# The Wigner crystal at low density: inferring Hartree–Fock and correlation energies

## Conventions and task

Electrons of mass $m$ and charge $-e$ move at zero temperature in a rigid, uniform positive background that neutralises their mean density $n$. They form an infinite body-centred cubic (bcc) crystal with one electron per site. Coulomb's law is written in Gaussian form, lengths are in Bohr radii and energies in rydbergs (Ry), so that $\hbar=1$, $m=1/2$ and $e^2=2$. The density parameter $r_s$ is defined by $n=3/(4\pi r_s^3)$, and $\varepsilon$ denotes an energy per electron.

Point electrons at rest on the sites have the Madelung energy $-M/r_s$. The constant $M$ depends on the lattice but not on the density, because Coulomb energies scale as an inverse length. Our task is to infer $M$, the Hartree–Fock energy and the correlation energy from the data below. The standard error of a quantity $X$ is written $\delta X$.

## The data

Both data sets were made for this exercise and are rounded like Monte Carlo output, so the parameters inferred from them belong to the exercise. We take the entries to refer to the infinite crystal and their errors to be independent and of zero mean.

**Set A** stands for variational Monte Carlo energies at $r_s$ = 100 of one Slater determinant of Gaussian orbitals, one on each site. The density of each orbital has variance $\sigma^2$ per axis. Every energy has a standard error of 0.002 mRy.

| $\sigma$ (Bohr radii) | $\varepsilon$ (mRy) |
|---|---|
| 16 | −14.219 |
| 18 | −14.634 |
| 20 | −14.843 |
| 22 | −14.918 |
| 24 | −14.887 |

**Set B** stands for quantum Monte Carlo ground-state energies $\varepsilon_0$ of the correlated bcc crystal.

| $r_s$ | $\varepsilon_0$ (mRy) | standard error (mRy) |
|---|---|---|
| 100 | −15.3508 | 0.0010 |
| 150 | −10.5399 | 0.0006 |
| 200 | −8.0421 | 0.0004 |
| 300 | −5.4714 | 0.0002 |

## Model for set A: site Gaussians

With $\mathbf u$ the displacement from a site, the normalised orbital is

$$\phi(\mathbf u)=(2\pi\sigma^2)^{-3/4}\exp\left(-\frac{u^2}{4\sigma^2}\right),\qquad \langle u^2\rangle=3\sigma^2 .$$

**Kinetic energy.** Since $|\nabla\phi|^2=u^2\phi^2/(4\sigma^4)$, the kinetic energy per electron is $3\hbar^2/(8m\sigma^2)$.

**Electron–electron energy.** For two sites a distance $R$ apart, the separation of the electrons is Gaussian about the site separation, with variance $2\sigma^2$ per axis. By Newton's theorem a spherical shell of radius $u$ in this distribution contributes $e^2/\max(R,u)$ times its weight. Integration over the shells gives

$$\frac{e^2}{R}\,\mathrm{erf}\left(\frac{R}{2\sigma}\right)=\frac{e^2}{R}-\frac{e^2}{R}\,\mathrm{erfc}\left(\frac{R}{2\sigma}\right).$$

The first term on the right is the point-charge repulsion already counted in the Madelung energy.

**Overlap.** The product of two orbitals is a normalised Gaussian density at the midpoint of their sites, multiplied by $S=\exp(-R^2/8\sigma^2)$. Every term added by antisymmetrisation permutes at least two electrons and so carries at least two such factors. The remainder above obeys $\mathrm{erfc}(R/2\sigma)\le S^2$. As a premise of the model we drop all these terms, whereupon the spin arrangement leaves the energy. The bcc nearest-neighbour distance is $d=(3\pi^2)^{1/6}r_s$, and for the widest orbital of set A it gives $S^2$ = 1.5 × 10⁻⁶.

**Electron–background energy.** An electron's potential energy $U$ in the background satisfies Poisson's equation, $\nabla^2U=4\pi ne^2$. By Gauss's theorem, the mean of $U$ over a sphere of radius $u$ exceeds its value at the centre by $(2\pi/3)ne^2u^2$. Averaging with $\langle u^2\rangle=3\sigma^2$ gives $2\pi ne^2\sigma^2$.

The sum of the contributions is

$$\varepsilon(\sigma)=-\frac{M}{r_s}+\frac{3\hbar^2}{8m\sigma^2}+2\pi ne^2\sigma^2=-\frac{M}{r_s}+\frac{3}{4\sigma^2}+\frac{3\sigma^2}{r_s^3}. \tag{1}$$

We define the Hartree–Fock energy of the model as the minimum of (1) over $\sigma$. The derivative vanishes at $\sigma_0^2=r_s^{3/2}/2$, where the last two terms are equal, so

$$\varepsilon_{\rm HF}=-\frac{M}{r_s}+\frac{3}{r_s^{3/2}}. \tag{2}$$

The lattice enters (2) through $M$ alone, and the coefficient 3 is therefore the same for all cubic lattices. At $\sigma_0$ the bcc nearest-neighbour overlap obeys $S^2=\exp[-(3\pi^2)^{1/3}\sqrt{r_s}/2]$, which falls exponentially in $\sqrt{r_s}$.

With overlap dropped, each electron moves in the field of the background and of point charges on the other sites. At a site of cubic symmetry the quadratic part of this potential is isotropic, and Poisson's equation fixes it as $u^2/r_s^3$. This oscillator has the frequency $\omega_E=2r_s^{-3/2}$, and its ground state is the Gaussian of width $\sigma_0$. The optimised orbital thus solves the mean-field equation with the potential taken to second order in $u$.

## Model for set B: coupled vibrations

We now expand the Coulomb energy in the displacements of all $N$ electrons together, again without exchange between sites. We assume that the lattice is stable, so that the $3N$ normal modes have real frequencies $\omega$. Angle brackets in this section denote the mean over modes.

The sum of $m\omega^2$ over the modes is the trace of the force-constant matrix. Each electron contributes to that trace the Laplacian of its potential energy at its site. The other point charges contribute zero to this Laplacian and the background contributes $4\pi ne^2$. Hence

$$\langle\omega^2\rangle=\frac{4\pi ne^2}{3m}=\frac{4}{r_s^3}=\omega_E^2 .$$

The zero-point energy per electron is $\tfrac32\langle\omega\rangle=c/r_s^{3/2}$, with

$$c=3\,\frac{\langle\omega\rangle}{\omega_E}=3\sqrt{1-\Delta^2},\qquad \Delta^2=\frac{\langle\omega^2\rangle-\langle\omega\rangle^2}{\omega_E^2}. \tag{3}$$

Here $\Delta$ is the standard deviation of the phonon spectrum in units of $\omega_E$. Any spread of frequencies makes $c$ smaller than the Hartree–Fock coefficient 3.

Displacements scale as $\sigma_0\propto r_s^{3/4}$, so a term of order $k$ in the Coulomb expansion scales as $r_s^{3k/4}/r_s^{k+1}=r_s^{-1-k/4}$. The quartic term contributes at order $r_s^{-2}$ in first-order perturbation theory. The cubic term is odd and has zero mean; in second order it contributes $r_s^{-7/2}/r_s^{-3/2}=r_s^{-2}$. Our premise for set B is that the series can be cut off at this order:

$$\varepsilon_0=-\frac{M}{r_s}+\frac{c}{r_s^{3/2}}+\frac{b}{r_s^2}. \tag{4}$$

The Madelung term cancels in the correlation energy,

$$\varepsilon_c=\varepsilon_0-\varepsilon_{\rm HF}=\frac{c-3}{r_s^{3/2}}+\frac{b}{r_s^2}. \tag{5}$$

The unknown parameters are $M$, $c$ and $b$.

## How errors pass through a straight-line fit

Each data set will be reduced to a line $y=p+qx$, with error-free $x_i$ and independent standard errors $s_i$ in the $y_i$. Define

$$w_i=\frac1{s_i^2},\qquad W=\sum_iw_i,\qquad \bar x=\frac1W\sum_iw_ix_i,\qquad Q=\sum_iw_i(x_i-\bar x)^2 .$$

Setting the derivatives of $\chi^2=\sum_iw_i(y_i-p-qx_i)^2$ to zero gives

$$q=\sum_i\beta_iy_i,\quad p=\sum_i\alpha_iy_i,\qquad \beta_i=\frac{w_i(x_i-\bar x)}{Q},\quad \alpha_i=\frac{w_i}{W}-\bar x\beta_i .$$

The estimates are linear in the data, and independence removes the cross terms from their variances. Thus $\delta p^2=\sum_i\alpha_i^2s_i^2$, $\delta q^2=\sum_i\beta_i^2s_i^2$ and $\mathrm{cov}(p,q)=\sum_i\alpha_i\beta_is_i^2$. With $\sum_iw_i(x_i-\bar x)=0$ these become

$$\delta p^2=\frac1W+\frac{\bar x^2}{Q},\qquad \delta q^2=\frac1Q,\qquad \mathrm{cov}(p,q)=-\frac{\bar x}{Q}. \tag{6}$$

The height $p+qx_0$ of the line at a point $x_0$ therefore has the variance $1/W+(x_0-\bar x)^2/Q$.

Suppose next that every $y_i$ is computed with one shared, independently estimated value of $M$. An error in $M$ moves all the points together, with the sensitivities

$$g_p=\frac{\partial p}{\partial M}=\sum_i\alpha_i\frac{\partial y_i}{\partial M},\qquad g_q=\frac{\partial q}{\partial M}=\sum_i\beta_i\frac{\partial y_i}{\partial M}. \tag{7}$$

It adds $g_p^2\,\delta M^2$, $g_q^2\,\delta M^2$ and $g_pg_q\,\delta M^2$ to the three expressions in (6). For nonlinear functions of the parameters we propagate errors to first order.

## Step 1: test the background term with set A

We replace the last term of (1) by $\kappa\sigma^2/r_s^3$ and let the data determine $\kappa$. With $x_i=\sigma_i^2/r_s^3$ and $y_i=\varepsilon_i-3/(4\sigma_i^2)$, the intercept is $p=-M/r_s$ and the slope is $q=\kappa$. The fit gives

- $\kappa$ = 3.001 ± 0.008,
- $M$ = 1.79189 ± 0.00033,

with $\chi^2$ = 3.0 for three degrees of freedom. The slope agrees with the derived value 3 within one standard error.

For general $\kappa$ the minimum lies at $\sigma_0=(3r_s^3/4\kappa)^{1/4}$ and has the energy $p+\sqrt{3\kappa}/r_s^{3/2}$. The relative errors of $\sigma_0$ and $\sqrt{3\kappa}$ are thus one quarter and one half of that of $\kappa$. We find $\sigma_0$ = 22.359 ± 0.015 Bohr radii and a Hartree–Fock coefficient $\sqrt{3\kappa}$ = 3.0005 ± 0.0039.

The derivative of the minimum energy with respect to $\kappa$ is $x_0=\sigma_0^2/r_s^3$, so its variance is that of the line at $x_0$. The minimum energy is -14.9183 ± 0.0012 mRy.

## Step 2: infer the Madelung constant

With $\kappa$ fixed at 3, each of the five entries is an estimate of $M$. They share the standard error $s$ in energy, so the least-squares estimate is their mean:

$$M=-\frac{r_s}{5}\sum_{i=1}^5\left(\varepsilon_i-\frac{3}{4\sigma_i^2}-\frac{3\sigma_i^2}{r_s^3}\right),\qquad \delta M=\frac{r_s\,s}{\sqrt5}.$$

The result is $M$ = 1.79184 ± 0.00009. The error is smaller than in step 1 by a factor of 3.7, because the extrapolation term $\bar x^2/Q$ of (6) is absent. Equation (2) then gives $\varepsilon_{\rm HF}$ = -14.9184 ± 0.0009 mRy at $r_s$ = 100.

Ewald's formula supplies an independent value. For a Bravais lattice with vectors $\mathbf R$, reciprocal vectors $\mathbf K$ and any splitting parameter $\eta>0$,

$$-\frac{M}{r_s}=\sum_{\mathbf R\ne0}\frac{\mathrm{erfc}(\eta R)}{R}+4\pi n\sum_{\mathbf K\ne0}\frac{\exp(-K^2/4\eta^2)}{K^2}-\frac{2\eta}{\sqrt\pi}-\frac{\pi n}{\eta^2}.$$

It gives 1.79186 for bcc, within one standard error of our estimate. For the face-centred cubic lattice it gives 1.79175, which is within two standard errors, so set A does not distinguish the two lattices at that level. To make their difference equal to $3\,\delta M$, the error of each entry would have to fall to 0.00083 mRy.

## Step 3: infer the correlated coefficients from set B

Multiplying (4) by $r_s^{3/2}$ produces a line with intercept $c$ and slope $b$:

$$y_i=r_{s,i}^{3/2}\,\varepsilon_{0,i}+M\,r_{s,i}^{1/2},\qquad x_i=r_{s,i}^{-1/2}.$$

The error $s_i$ is the tabulated error times $r_{s,i}^{3/2}$, and $\partial y_i/\partial M=r_{s,i}^{1/2}$. With $M$ held at its value from step 2, the fit has $\chi^2$ = 1.6 for two degrees of freedom. The sensitivities (7) are $g_p$ = 26.7 and $g_q$ = −170.

| parameter | estimate | error from set B | error from $M$ | total error |
|---|---|---|---|---|
| $c$ | 2.6572 | 0.0026 | 0.0024 | 0.0036 |
| $b$ | -0.900 | 0.033 | 0.015 | 0.036 |

The two sources add in quadrature because the data sets are independent. The correlation coefficient of $c$ and $b$ is -0.94, so an overestimate of $c$ tends to come with an underestimate of $b$. Using the Ewald value of $M$ instead would shift $c$ by 0.0004 and remove the error from $M$.

By (3), $\Delta=\sqrt{1-c^2/9}$ and $\delta\Delta=c\,\delta c/(9\Delta)$. The energies therefore determine the relative width of the phonon spectrum, $\Delta$ = 0.464 ± 0.002.

## Step 4: the correlation energy

By (5), the leading low-density term of the bcc correlation energy is $(c-3)/r_s^{3/2}$ Ry. Since the coefficient 3 is derived and carries no statistical error, the data give

$c-3$ = -0.343 ± 0.004.

At $r_s$ = 100 the full correlation energy follows without the truncation (4), by subtracting $\varepsilon_{\rm HF}$ from the first entry of set B. Its variance is the variance of that entry plus $\delta M^2/r_s^2$, and the result is

$\varepsilon_c$ = -0.4324 ± 0.0013 mRy.

The leading term supplies -0.343 mRy, or 79 percent of this value, and the term $b/r_s^2$ supplies -0.090 mRy.

This single density yields $r_s^{3/2}\varepsilon_c$ = -0.4324 ± 0.0013, with a smaller statistical error than the fitted $c-3$. According to (5), however, it estimates $c-3+b/\sqrt{r_s}$. Read as the limiting coefficient, it would be biased by $b/\sqrt{r_s}$ = -0.090, which is 67 times its standard error. Separating $c-3$ from $b$ by a fit to total energies alone requires two or more densities.

How close do the densities of set B come to the low-density limit? Plotted as $r_s^{3/2}\varepsilon_c$ against $r_s^{-1/2}$, with $M$ held at 1.79184, the four entries follow the fitted line of slope $b$ = -0.900, and all lie well below its intercept $c-3$ = -0.343, which is reached only by extrapolation. The gap between the two horizontal lines is the bias of reading the value at $r_s$ = 100 as the limiting coefficient.

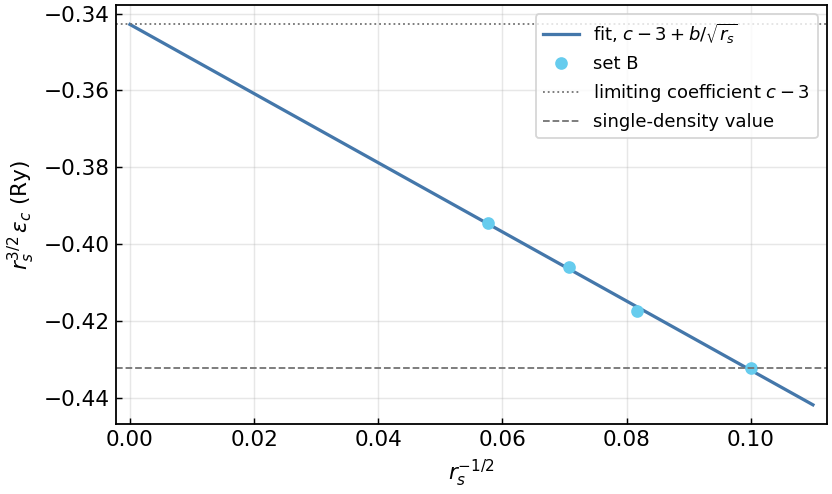

